Oxide skin on a silicon-containing block: limits and scaling

Premises

I treat each block of PS-b-poly(trimethylsilylstyrene) as a flat layer etched from above in oxygen plasma. Polystyrene (PS) recedes at speed r. The silicon-containing polymer, beneath an oxide skin of thickness x, is oxidised at speed r₀ exp(−x/λ) and leaves oxide volume a per polymer volume. The skin is sputtered at speed s. I take these five parameters as positive constants, start with no skin at time t = 0, and stop before either layer runs out. With p the thickness of silicon-containing polymer consumed,

dp/dt = r₀ exp(−x/λ),  dx/dt = a dp/dt − s.  (1)

At x = 0 I let sputtering remove no more oxide than forms.

Dimensional analysis

The quantities r₀, s, λ and t contain two dimensions, so p/λ depends on r₀/s, st/λ and a. Absorbing a into the scale of p leaves two groups:

G = ar₀/s,  τ = st/λ.

With ξ = x/λ and δ = ap/λ, equation (1) becomes dξ/dτ = G exp(−ξ) − 1, and δ = ξ + τ.

For G ≤ 1 no skin grows, and the selectivity of PS over the other block is r/r₀. From here on I take G > 1. The variable u = exp(ξ) obeys du/dτ = G − u, so

ξ = ln[G − (G − 1)exp(−τ)],
δ = ln[1 + G(exp(τ) − 1)].  (2)

The skin tends to x∞ = λ ln(ar₀/s), the polymer's speed to s/a, and the ratio of etch speeds to S∞ = ar/s. For an etch of finite duration I define the selectivity as the ratio of depths,

S = rt/p = S∞τ/δ.  (3)

Thus r is a mere prefactor, and S < S∞ because δ > τ.

Short time, or large λ

For τ ≪ 1/G, expansion of (2) gives δ ≈ Gτ − G(G − 1)τ²/2, hence

S ≈ (r/r₀)[1 + (G − 1)τ/2].

The block starts out etching as bare polymer. This regime ends near Gτ = 1, at t₁ = λ/(ar₀).

Intermediate time

For 1/G ≪ τ ≪ 1, I factor Gτ out of the logarithm:

δ ≈ ln(Gτ) + 1/(Gτ) + τ/2.

The leading term is independent of s, since Gτ = t/t₁. The two corrections have their smallest sum, √(2/G), at τ = √(2/G), so a distinct logarithmic regime requires large G. It ends near t₂ = λ/s, and t₂/t₁ = G.

Long time, or small λ

For τ ≫ 1,

δ ≈ τ + ln G − (1 − 1/G)exp(−τ).

The skin settles exponentially with time constant t₂. Building it has cost an extra polymer thickness x∞/a, so S converges much more slowly: when also τ ≫ ln G,

S ≈ S∞[1 − (ln G)/τ].

I locate this crossover at S = S∞/2, or δ = 2τ. Equation (2) then reads exp(2τ) − 1 = G(exp(τ) − 1), whose nonzero root is τ = ln(G − 1), positive for G > 2. The PS depth etched by then is

D½ = (rλ/s) ln(G − 1).  (4)

Small and large G

At fixed τ, both a and r₀ act on δ through G. Just above threshold, with G = 1 + ε and ε ≪ 1,

x∞ ≈ λ(ε − ε²/2),
S ≈ (r/r₀){1 + ε[1 − (1 − exp(−τ))/τ]}.

The skin appears continuously, and t₂ stays finite at threshold. This is also the regime of large s, which ends with the loss of the skin at s = ar₀.

For G(exp(τ) − 1) ≫ 1,

δ ≈ ln G + ln(exp(τ) − 1) + 1/[G(exp(τ) − 1)].

A tenfold larger r₀ then adds about (λ/a) ln 10 to p and leaves S∞ unchanged.

Weak sputtering

As s → 0, S∞ diverges. I hold θ = t/t₁ fixed, put G = θ/τ in (2) and expand in τ:

δ ≈ ln(1 + θ) + θτ/[2(1 + θ)].

The selectivity therefore tends to a finite value,

S₀ = art/[λ ln(1 + θ)].  (5)

Since exp(τ) − 1 > τ, this is a second upper bound on S. The bounds S₀ and S∞ cross at s× = (λ/t) ln(1 + θ). Below s× the tighter bound is set by the polymer spent on building the skin, above it by sputtering.

Numbers for a model film

I assume that each repeat unit C₁₁H₁₆Si (176.33 amu) yields one SiO₂ (60.08 amu), with assumed densities of 1.0 g/cm³ for the polymer and 2.2 g/cm³ for the oxide. The mass ratio times the inverse density ratio gives a = 0.155. I further assume r₀ = 2 nm/s, r = 3 nm/s, s = 0.02 nm/s and λ = 1 nm. All results below belong to this model.

I find G = 15.5, x∞ = 2.74 nm, a steady recession of 0.129 nm/s and S∞ = 23.2. The crossovers are t₁ = 3.23 s, t₂ = 50 s and D½ = 401 nm.

Clearing 30 nm of PS takes 10 s, between t₁ and t₂. The skin reaches 1.29 nm while 9.61 nm of polymer is consumed, so S = 3.12. The bound (5) is S₀ = 3.29, and s× = 0.141 nm/s lies above the assumed s. For the same depth and two other assumed sputter speeds:

s = 0.2 nm/s: S∞ = 2.32, S = 1.95
s = 0.002 nm/s: S∞ = 232, S = 3.28

Lowering s tenfold from 0.02 nm/s multiplies S∞ by ten but raises S by 5.0 percent, whereas halving λ leaves S∞ unchanged and raises S by 38 percent. For this film the cost of building the skin limits the selectivity.

The sputter speed s is varied in the figure, which shows S and its two bounds for clearing 30 nm of PS, with a, r₀, r and λ held at their model values. The bounds cross at s× = 0.141 nm/s: above it S falls and approaches S∞ as the skin is lost, while below it S levels off towards S₀ = 3.29 although S∞ keeps rising. At the assumed s = 0.02 nm/s the film is already close to this plateau.

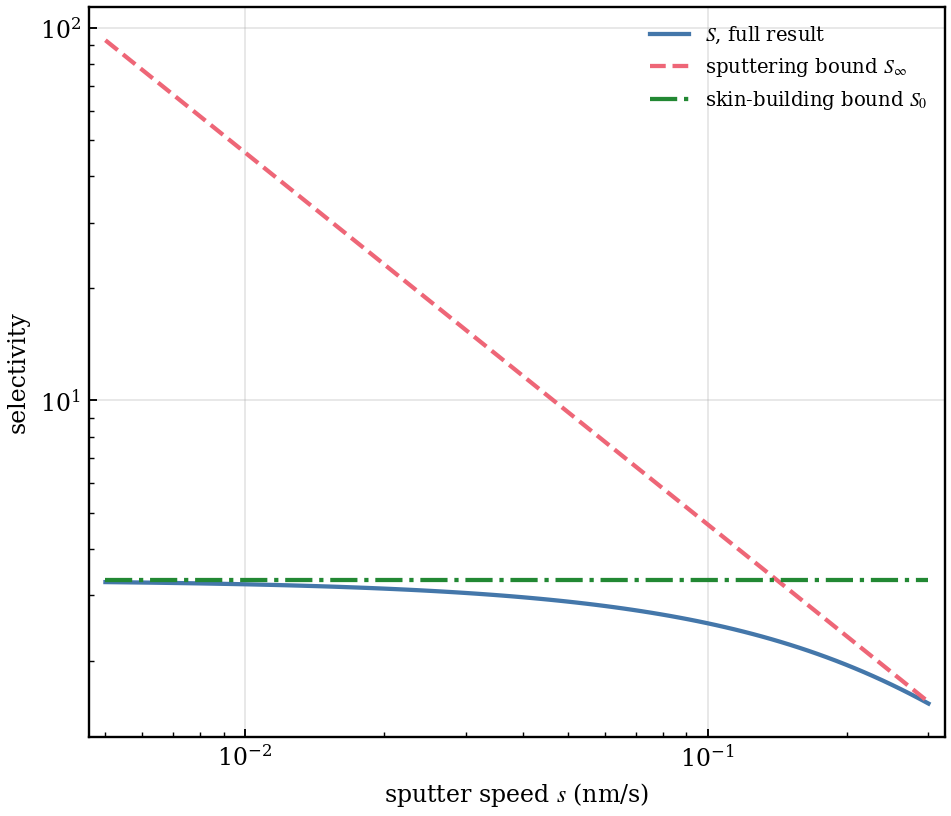

